# Saddle-point barrier of a pinched-off low-barrier patch

## Problem

A metal contact on n-type β-Ga₂O₃ has a uniform barrier, except on one circular patch where the barrier is lower. The donor density is 2 × 10¹⁶ cm⁻³. The patch is 8 nm in diameter and its barrier deficit is 0.3 V. The band bending under the surrounding contact is assumed to be 0.5 V.

(a) Show by two independent methods that the potential in front of a small patch has a saddle at depth

$$z_0=\left(\frac{DR^2}{E}\right)^{1/3},$$

and that the effective barrier there lies below the surrounding barrier by

$$L=\frac32\left(DR^2E^2\right)^{1/3},\qquad R\ll z_0\ll W .$$

(b) Evaluate the result for the contact, with the corrections for finite $R$ and finite $W$.

(c) State what each method assumes.

## Conventions and common model

The metal fills $z<0$ and the semiconductor $z>0$; $\rho$ is the distance from the patch axis. The conduction-band edge, divided by the elementary charge $q$ and measured from the metal Fermi level, is $\varphi(\rho,z)$ in volts. At $z=0$ it equals $\Phi_0$ outside the patch and $\Phi_0-D$ for $\rho<R$, with $D>0$. The magnitude of the surface field without the patch is $E$.

The donors, of density $N$, are fully ionised and the layer $0<z<W$ holds no mobile charge. The permittivity $\varepsilon$ is isotropic, and image-force lowering is left out. Without the patch, Poisson's equation $\varphi''=qN/\varepsilon$ with $\varphi'(W)=0$ gives

$$\varphi=\Phi_0-Ez+\frac{Ez^2}{2W},\qquad W=\frac{\varepsilon E}{qN},\qquad V_b=\frac{EW}{2},$$

where $V_b$ is the band bending. Hence $E=\sqrt{2qNV_b/\varepsilon}$.

The patch adds a term $-P(\rho,z)$. Since the donor charge is already accounted for, $P$ obeys Laplace's equation, with $P=D$ on the patch and $P=0$ on the rest of the metal surface. For $z\ll W$ the quadratic term is dropped and $P$ is taken to vanish at infinity:

$$\varphi(\rho,z)=\Phi_0-Ez-P(\rho,z).$$

The effective barrier is the lowest height that an electron path between metal and bulk must surmount.

## (a) First method: surface integral and direct evaluation

**Potential on the axis.** Poisson's integral for the half-space gives

$$P(\mathbf r)=\frac{z}{2\pi}\int_{\text{patch}}\frac{D\,dA'}{|\mathbf r-\mathbf r'|^3}.$$

On the axis $dA'=2\pi\rho'd\rho'$, so

$$P(0,z)=Dz\int_0^R\frac{\rho'\,d\rho'}{(\rho'^2+z^2)^{3/2}}
=D\left(1-\frac{z}{\sqrt{z^2+R^2}}\right).$$

**Stationary point.** Differentiation gives

$$\frac{\partial\varphi}{\partial z}(0,z)=-E+\frac{DR^2}{(z^2+R^2)^{3/2}}.$$

The right side decreases steadily with $z$. It starts at $-E+D/R$ and tends to $-E$. If $D>ER$, it therefore has one zero, and $\varphi$ has a maximum on the axis there. This is the pinch-off condition. The zero satisfies

$$z_s^2+R^2=\left(\frac{DR^2}{E}\right)^{2/3}=z_0^2,\qquad z_s=\sqrt{z_0^2-R^2}.$$

**Why this point sets the barrier.** In a plane of constant $z$ the kernel of Poisson's integral falls with lateral distance. Its integral over a disc of fixed radius is thus largest when the disc is centred under the observation point. So $P$ is largest, and $\varphi$ lowest, on the axis. The axial maximum is a lateral minimum: a saddle. Every path from metal to bulk crosses the plane $z=z_s$ at or above the saddle height, and the axial path attains that height.

**Height.** The lowering is $L_R=Ez_s+P(0,z_s)$. Inserting $E=DR^2/z_0^3$ and $\sqrt{z_s^2+R^2}=z_0$,

$$L_R=D\left[1-\frac{z_s}{z_0}\left(1-\frac{R^2}{z_0^2}\right)\right]
=D\left[1-\left(1-\frac{R^2}{z_0^2}\right)^{3/2}\right].$$

**Small patch.** With $u=R^2/z_0^2\ll1$,

$$L_R=D\left(\frac32u-\frac38u^2+\dots\right).$$

The first term is

$$L=\frac32\frac{DR^2}{z_0^2}=\frac32\left(DR^2E^2\right)^{1/3},$$

and $z_s\to z_0$. This is the stated result.

## (a) Second method: Hankel transform and integration over the field

This method finds the position from a balance of fields. It then obtains the height without evaluating the potential at the saddle.

**Field of the patch.** The axially symmetric solution that decays with depth is

$$P(\rho,z)=\int_0^\infty c(k)\,J_0(k\rho)\,e^{-kz}\,k\,dk .$$

The inverse transform of the surface values gives

$$c(k)=D\int_0^R\rho J_0(k\rho)\,d\rho=\frac{DR\,J_1(kR)}{k}.$$

The axial field of the patch is therefore

$$-\frac{\partial P}{\partial z}(0,z)=DR\int_0^\infty k\,J_1(kR)\,e^{-kz}\,dk .$$

For $R\ll z$ replace $J_1(kR)$ by $kR/2$. Because $|J_1(x)-x/2|\le x^3/16$ for $x\ge0$, the resulting error is at most $\tfrac32(R/z)^2$ of the leading field. With $\int_0^\infty k^2e^{-kz}dk=2/z^3$,

$$-\frac{\partial P}{\partial z}(0,z)=\frac{DR^2}{z^3}.$$

**Position.** The total axial field vanishes where $E=DR^2/z^3$, that is, at

$$z_0(E)=\left(\frac{DR^2}{E}\right)^{1/3}.$$

**Character of the point.** At $z_0$ the axial curvature is $\partial_z^2P=3DR^2/z_0^4$. On the axis Laplace's equation reads $2\,\partial_\rho^2P+\partial_z^2P=0$, so $\partial_\rho^2P=-3DR^2/(2z_0^4)$. Since $\varphi$ contains $-P$, it has a maximum along $z$ and a minimum along $\rho$: a saddle.

**Height.** The lowering is the minimum over $z$ of the barrier drop on the axis,

$$L(E)=\min_{z>0}\left[Ez+P(0,z)\right].$$

When $E$ changes, the shift of the minimum contributes nothing to first order, because the $z$-derivative vanishes there. What remains is the explicit dependence on $E$:

$$\frac{dL}{dE}=z_0(E).$$

For any fixed $z$, $0\le L(E)\le Ez+P(0,z)$. Letting $E\to0$ first and then $z\to\infty$ shows that $L\to0$ as $E\to0$. Integration from zero field gives

$$L(E)=\int_0^E\left(\frac{DR^2}{E'}\right)^{1/3}dE'
=\frac32\left(DR^2\right)^{1/3}E^{2/3},$$

which agrees with the first method.

## (b) Evaluation

The calculation uses the static dielectric constant 10.2 of β-Ga₂O₃, measured along a* at room temperature (compiled values, Gopalan 2020). The isotropic model applies it in all directions. With $R$ = 4 nm:

- surface field: $E$ = 59.6 kV/cm
- depletion width: $W$ = 168 nm
- saddle depth: $z_0$ = 9.31 nm
- barrier lowering: $L$ = 83.1 mV

The pinch-off condition holds, since $ER$ = 23.8 mV is smaller than $D$. The ratios that control the approximation are $z_0/R$ = 2.33 and $z_0/W$ = 0.0554. The first is of order one, so the small-patch limit needs its correction here.

**Finite radius.** The second term of the expansion in $u$ reduces $L$ by the fraction $R^2/(4z_0^2)$ to leading order. The closed form $L_R$ contains all orders.

**Finite depletion width.** The term $Ez^2/(2W)$ raises $\varphi$. To first order its effect is its value at the unshifted saddle, $Ez_0^2/(2W)$. Divided by $L=\tfrac32Ez_0$, this is a reduction by the fraction $z_0/(3W)$.

Both effects together follow from the numerical minimum of

$$Ez-\frac{Ez^2}{2W}+D\left(1-\frac{z}{\sqrt{z^2+R^2}}\right)$$

near $z_s$:

| Model | Saddle depth (nm) | Barrier lowering (mV) |
|---|---|---|
| Small patch, uniform field | 9.31 | 83.1 |
| Finite patch, uniform field | 8.40 | 79.2 |
| Finite patch, depletion field | 8.58 | 77.9 |

The small-patch formula exceeds the last value by 6.7 %. For this model contact the effective barrier at the patch is therefore 77.9 mV below the surrounding one, whereas the barrier at the metal surface of the patch is lower by the full 0.3 V. These lowerings rest on the assumed band bending.

The small-patch formula is compared with the numerical result for a finite patch in the depletion field, as the patch diameter varies. The barrier deficit is held at 0.3 V, the band bending at 0.5 V, the donor density at 2 × 10¹⁶ cm⁻³ and the dielectric constant at 10.2. The two curves nearly coincide for the smallest patches, and the formula increasingly overestimates the lowering as the patch widens.

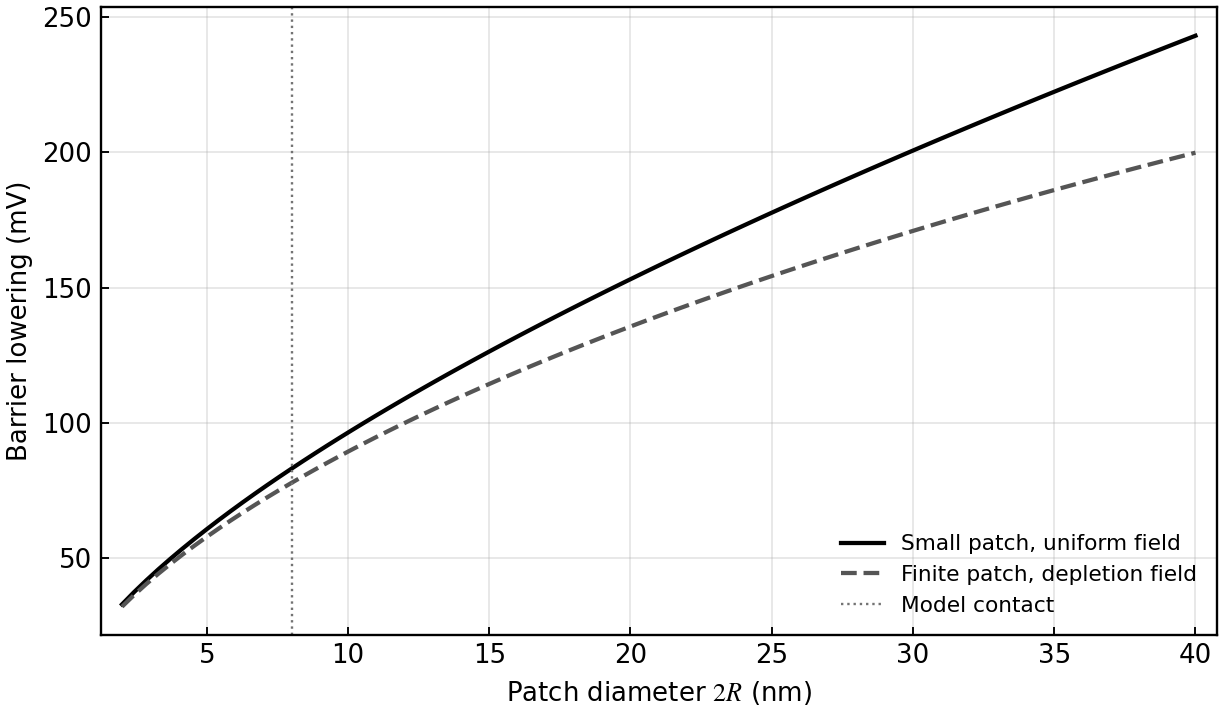

## (c) What each method assumes

**Both methods** assume a sharp circular patch, ionised uniform donors, no mobile charge around the saddle, isotropic permittivity and no image force. Both also use $z_0\ll W$, which enters twice: in the uniform field and in the condition that $P$ vanishes at infinity. The second use can be bounded if the depletion edge is taken as a flat equipotential at $z=W$. The correction to $P$ is then harmonic, vanishes at the metal and equals $-P$ at the edge. By the maximum principle its magnitude nowhere exceeds $P(0,W)\le DR^2/(2W^2)$, here 0.085 mV.

**The first method** needs $D>ER$ for a saddle to exist. It keeps the finite radius until the last step, where $R\ll z_0$ turns $L_R$ into $L$. It uses the potential at the actual field $E$.

**The second method** needs $R\ll z$ from the start, when $J_1(kR)$ is replaced by its linear term. It also needs the resulting field law at every $E'$ between zero and $E$. There $z_0(E')\ge z_0(E)$, so the condition $R\ll z_0$ at the actual field covers the whole integration. The smaller fields are values of a parameter in the uniform-field model; the depletion relation between $E$ and $W$ is not applied to them.